# The five-halves threshold law of ballistic electron emission microscopy

In ballistic electron emission microscopy (BEEM), a tip injects electrons through a thin metal film into a semiconductor, and the onset of the collector current marks the Schottky barrier. With transverse momentum conserved and an interface transmission proportional to the normal velocity in the semiconductor, the zero-temperature collector current rises as $(qV-q\phi_B)^{5/2}$. A constant transmission gives the exponent 2 instead. The choice of exponent therefore affects the barrier height read from the data.

## Model and conventions

The system is a model contact between a metal film and an n-type semiconductor at 100 K, with an assumed barrier $\phi_B$ of 1.4 V.

- The elementary charge is $q>0$. Energies $E$ are measured from the Fermi level of the film. A tip bias $V>0$ places the tip Fermi level at $qV$.
- The excess energy of an electron is $\varepsilon=E-q\phi_B$, and the largest excess at zero temperature is $\Delta=q(V-\phi_B)$.
- $J$ is the magnitude of the collector current per unit area of a planar tip, for one conduction-band valley and both spins.
- The $z$ axis is normal to the interface. Wave vectors in the semiconductor are measured from the valley minimum, with

$$\varepsilon=\frac{\hbar^2k_x^2}{2m_x}+\frac{\hbar^2k_y^2}{2m_y}+\frac{\hbar^2k_z^2}{2m_z},\qquad v_z=\frac{\hbar k_z}{m_z},\qquad m_t=\sqrt{m_xm_y}.$$

- Energy and the transverse wave vector $\mathbf k_\parallel$ are conserved from tip to semiconductor.
- An electron crosses the tunnel gap and the film with probability $D_0$, held constant near threshold. It then crosses the interface with probability $\mathcal T$. The two probabilities multiply, and every transmitted electron is collected.

### Why the transmission follows the normal velocity

Take an abrupt interface with a flat band on the semiconductor side and one plane wave in each material. Let $v_m$ be the normal velocity in the metal, and let the incident, reflected and transmitted amplitudes be $1$, $r$ and $t$. Continuity of $\psi$ and of $(1/m)\,d\psi/dz$ requires

$$1+r=t,\qquad v_m(1-r)=v_zt.$$

Hence $t=2v_m/(v_m+v_z)$, and the ratio of transmitted to incident flux is

$$\mathcal T=\frac{v_z}{v_m}t^2=\frac{4v_mv_z}{(v_m+v_z)^2}.$$

For $v_z\ll v_m$ this becomes

$$\mathcal T=\beta v_z,\qquad \beta=\frac{4}{v_m},$$

with $v_m$ fixed at its threshold value. Both derivations below start from $\mathcal T=\beta v_z$.

## Derivation 1: counting transverse channels

For fixed $\mathbf k_\parallel$ the tip states form a one-dimensional channel. The density of states with one direction of motion, including spin, is $2/(2\pi\hbar v)$ per unit length and energy. Multiplying by $qv$ cancels the velocity, so a full channel carries $(2q/h)\,dE$. Summing over channels per unit area gives

$$J=\frac{2q}{h}\int_0^\Delta d\varepsilon\int\frac{d^2k_\parallel}{(2\pi)^2}\,D_0\,\beta v_z .$$

**Step 1: limit the channels.** Split the excess energy into transverse and normal parts, $\varepsilon=\varepsilon_\parallel+\varepsilon_z$, with $\varepsilon_z=m_zv_z^2/2$. A propagating state in the semiconductor needs $\varepsilon_z\ge0$, so $0\le\varepsilon_\parallel\le\varepsilon$.

**Step 2: change variables.** The curve of constant $\varepsilon_\parallel$ is an ellipse in the $k_x,k_y$ plane with area $2\pi m_t\varepsilon_\parallel/\hbar^2$. Therefore

$$\frac{d^2k_\parallel}{(2\pi)^2}\;\to\;\frac{m_t}{2\pi\hbar^2}\,d\varepsilon_\parallel .$$

At fixed $\varepsilon$, integrating over $\varepsilon_\parallel$ from $0$ to $\varepsilon$ is the same as integrating over $\varepsilon_z$ from $0$ to $\varepsilon$.

**Step 3: integrate.** With $v_z=\sqrt{2\varepsilon_z/m_z}$ and $2q/h=q/(\pi\hbar)$,

$$J=\frac{q\,m_tD_0\beta}{2\pi^2\hbar^3}\sqrt{\frac{2}{m_z}}\int_0^\Delta d\varepsilon\int_0^\varepsilon\sqrt{\varepsilon_z}\,d\varepsilon_z .$$

The inner integral is $\tfrac23\varepsilon^{3/2}$, and the outer one turns it into $\tfrac{4}{15}\Delta^{5/2}$. The result is

$$\boxed{J=K\Delta^{5/2},\qquad K=\frac{2\sqrt2}{15\pi^2}\,\frac{q\,m_tD_0\beta}{\hbar^3\sqrt{m_z}}}\qquad(\Delta\ge0),$$

and $J=0$ for $\Delta<0$.

**Constant transmission.** If $\mathcal T=\mathcal T_0$, the double integral is $\int_0^\Delta\varepsilon\,d\varepsilon=\Delta^2/2$, so

$$J_{\rm const}=\frac{q\,m_tD_0\mathcal T_0}{4\pi^2\hbar^3}\,\Delta^2 .$$

The transverse channels supply one power of energy and the energy window supplies another. The normal velocity adds the remaining half power.

## Derivation 2: the transmitted beam and a Laplace transform

This route describes the electrons after they have entered the semiconductor. It integrates over their three-dimensional wave vectors, without counting channels at each energy.

**Step 1: find the occupation.** In an interval $d^2k_\parallel\,dE$, a full incident beam has particle flux $2\,d^2k_\parallel\,dE/[(2\pi)^3\hbar]$. On the semiconductor side $dE=\hbar v_z\,dk_z$ at fixed $\mathbf k_\parallel$. A beam of occupation $g$ there carries the flux $2g\,v_z\,d^3k/(2\pi)^3=2g\,d^2k_\parallel\,dE/[(2\pi)^3\hbar]$. Flux conservation therefore gives $g=D_0\beta v_z$ for $k_z>0$ and $\varepsilon(\mathbf k)<\Delta$. The current is

$$J(\Delta)=\frac{qD_0\beta}{4\pi^3}\int_{k_z>0}d^3k\;v_z^2\,\Theta\big(\Delta-\varepsilon(\mathbf k)\big),$$

where $\Theta$ is the unit step. One factor $v_z$ comes from the flux and the other from the transmission.

**Step 2: transform the threshold.** Define $\hat J(s)=\int_0^\infty e^{-s\Delta}J(\Delta)\,d\Delta$ with $s>0$. Since

$$\int_0^\infty e^{-s\Delta}\,\Theta(\Delta-\varepsilon)\,d\Delta=\frac{e^{-s\varepsilon}}{s},$$

the sharp boundary in $\mathbf k$ space becomes a Gaussian weight, and the integral separates into three factors.

**Step 3: evaluate the factors.** The two transverse integrals together give

$$\int_{-\infty}^{\infty}\!dk_x\int_{-\infty}^{\infty}\!dk_y\;e^{-s\varepsilon_\parallel}=\frac{2\pi m_t}{s\hbar^2}.$$

The normal integral is

$$\int_0^\infty\left(\frac{\hbar k_z}{m_z}\right)^2e^{-s\hbar^2k_z^2/(2m_z)}\,dk_z=\sqrt{\frac{\pi}{2}}\;\frac{1}{\hbar\sqrt{m_z}\,s^{3/2}} .$$

With the factor $1/s$ from Step 2,

$$\hat J(s)=\frac{qD_0\beta}{4\pi^3}\;\frac{2\pi m_t}{\hbar^3\sqrt{m_z}}\sqrt{\frac{\pi}{2}}\;s^{-7/2}.$$

**Step 4: invert.** The transform of $\Delta^{5/2}$ is $\Gamma(7/2)\,s^{-7/2}$, with $\Gamma(7/2)=15\sqrt\pi/8$. By Lerch's theorem two continuous functions with the same Laplace transform are equal. Hence

$$J=\frac{q\,m_tD_0\beta}{2\pi^2\hbar^3\sqrt{m_z}}\sqrt{\frac{\pi}{2}}\;\frac{8}{15\sqrt\pi}\;\Delta^{5/2}=K\Delta^{5/2},$$

with the same $K$ as in Derivation 1.

**Constant transmission.** Replacing $\beta v_z$ by $\mathcal T_0$ leaves one factor $v_z$ in the normal integral, which becomes $1/(\hbar s)$. The transform is then proportional to $s^{-3}$, and its inverse is proportional to $\Delta^2$.

## What each route assumes

Both routes use conservation of energy and $\mathbf k_\parallel$, a parabolic valley, $\mathcal T=\beta v_z$ and a sharp tip Fermi edge. They differ in what they add:

| | Derivation 1 | Derivation 2 |
|---|---|---|
| Electrons counted | incident, in the tip | transmitted, in the semiconductor |
| Link to the current | a full channel carries $(2q/h)\,dE$ | flux conservation fixes the occupation |
| Use of the parabolic band | ellipse area proportional to $\varepsilon_\parallel$ | Gaussian factors in $k_x,k_y,k_z$ |
| Energy range of the model | from $0$ to $\Delta$ | all $\varepsilon\ge0$, for the transform |
| Mathematical premise | change of variables in an area integral | uniqueness of the Laplace transform |

The wider energy range in Derivation 2 does not alter the answer, because $J(\Delta)$ contains only states with $\varepsilon<\Delta$.

The constancy of $D_0$ can be relaxed. Let $D$ be a continuous function of energy, $\mathbf k_\parallel$ and bias, with the nonzero value $D_0$ at threshold. As $\Delta\to0$, the integration region shrinks to the threshold point, and the upper and lower bounds of $D$ on it both approach $D_0$. The leading term is still $K\Delta^{5/2}$.

## Temperature and finite excess energy

**Thermal edge.** At temperature $T$ the tip states are filled according to the Fermi function. The film and the collector are held at the same potential, so their equilibrium currents cancel. The film occupation at $E\ge q\phi_B$ is below $e^{-q\phi_B/k_BT}$, here 2.8 × 10⁻⁷¹, and is dropped. Each energy slice contributes its zero-temperature share $\tfrac52K\varepsilon^{3/2}d\varepsilon$ times its occupation:

$$J_T=\frac52K\int_0^\infty\frac{\varepsilon^{3/2}\,d\varepsilon}{e^{(\varepsilon-\Delta)/k_BT}+1}.$$

For $\Delta\gg k_BT$ the Sommerfeld expansion adds $\tfrac{\pi^2}{6}(k_BT)^2\,d^2J/d\Delta^2$, so that

$$\frac{J_T}{J}=1+\frac{5\pi^2}{8}\left(\frac{k_BT}{\Delta}\right)^2+\dots$$

At 100 K, $k_BT$ is 8.62 meV.

**Full step transmission.** Keep $\mathcal T=4v_mv_z/(v_m+v_z)^2$ at zero temperature and define $\rho=\sqrt{2\Delta/(m_zv_m^2)}$. With $u=\varepsilon_z/\Delta$, the ratio of the current to $K\Delta^{5/2}$ is

$$S=\frac{15}{4}\int_0^1\frac{(1-u)\sqrt u}{(1+\rho\sqrt u)^2}\,du=1-\frac54\rho+\dots$$

The weight $(1-u)$ comes from exchanging the order of the two energy integrals. The table uses an assumed normal mass of 0.8 free-electron masses and an assumed metal velocity $v_m$ of 1.5 × 10⁶ m/s. Each correction is taken alone.

| $\Delta$ (meV) | Thermal factor $J_T/J$ | Step factor $S$ |
|---|---|---|
| 50 | 1.181 | 0.888 |
| 100 | 1.046 | 0.847 |
| 200 | 1.011 | 0.795 |

Over these rows the thermal factor approaches 1 as the bias rises, while the step factor moves away from 1.

## Reading the barrier height

Under the five-halves law, $J^{2/5}$ is linear in $V$ and extrapolates to zero at $V=\phi_B$. A square-root plot, which suits constant transmission, gives $J^{1/2}\propto\Delta^{5/4}$ for the same data. A straight line through two points at $\Delta_a<\Delta_b$ then reaches zero at

$$\Delta_0=\frac{\Delta_a\Delta_b^{5/4}-\Delta_b\Delta_a^{5/4}}{\Delta_b^{5/4}-\Delta_a^{5/4}}>0 .$$

The sign follows because the numerator equals $\Delta_a\Delta_b(\Delta_b^{1/4}-\Delta_a^{1/4})$. The square-root plot thus overestimates the barrier.

For zero-temperature model data at $\Delta_a$ = 100 meV and $\Delta_b$ = 200 meV, the shift is 27.5 meV. The apparent barrier is 1.427 V instead of the assumed 1.4 V. The two-fifths plot returns the assumed value from the same two points.

The two-fifths plot is compared with the square-root plot for the same zero-temperature current $J=K\Delta^{5/2}$, each scaled to 1 at $\Delta_b$ = 200 meV. $J^{2/5}$ runs straight to zero at $\Delta=0$, whereas $J^{1/2}$ is curved, and the straight line through its points at $\Delta_a$ = 100 meV and $\Delta_b$ reaches zero already at $\Delta_0$ = 27.5 meV.

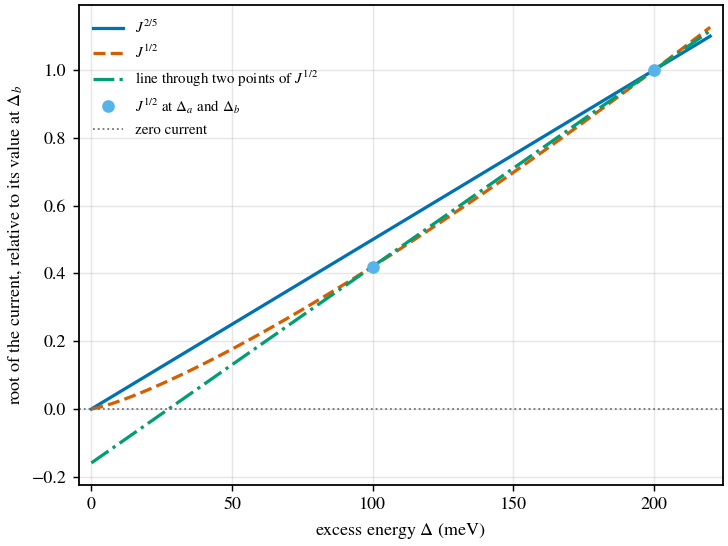

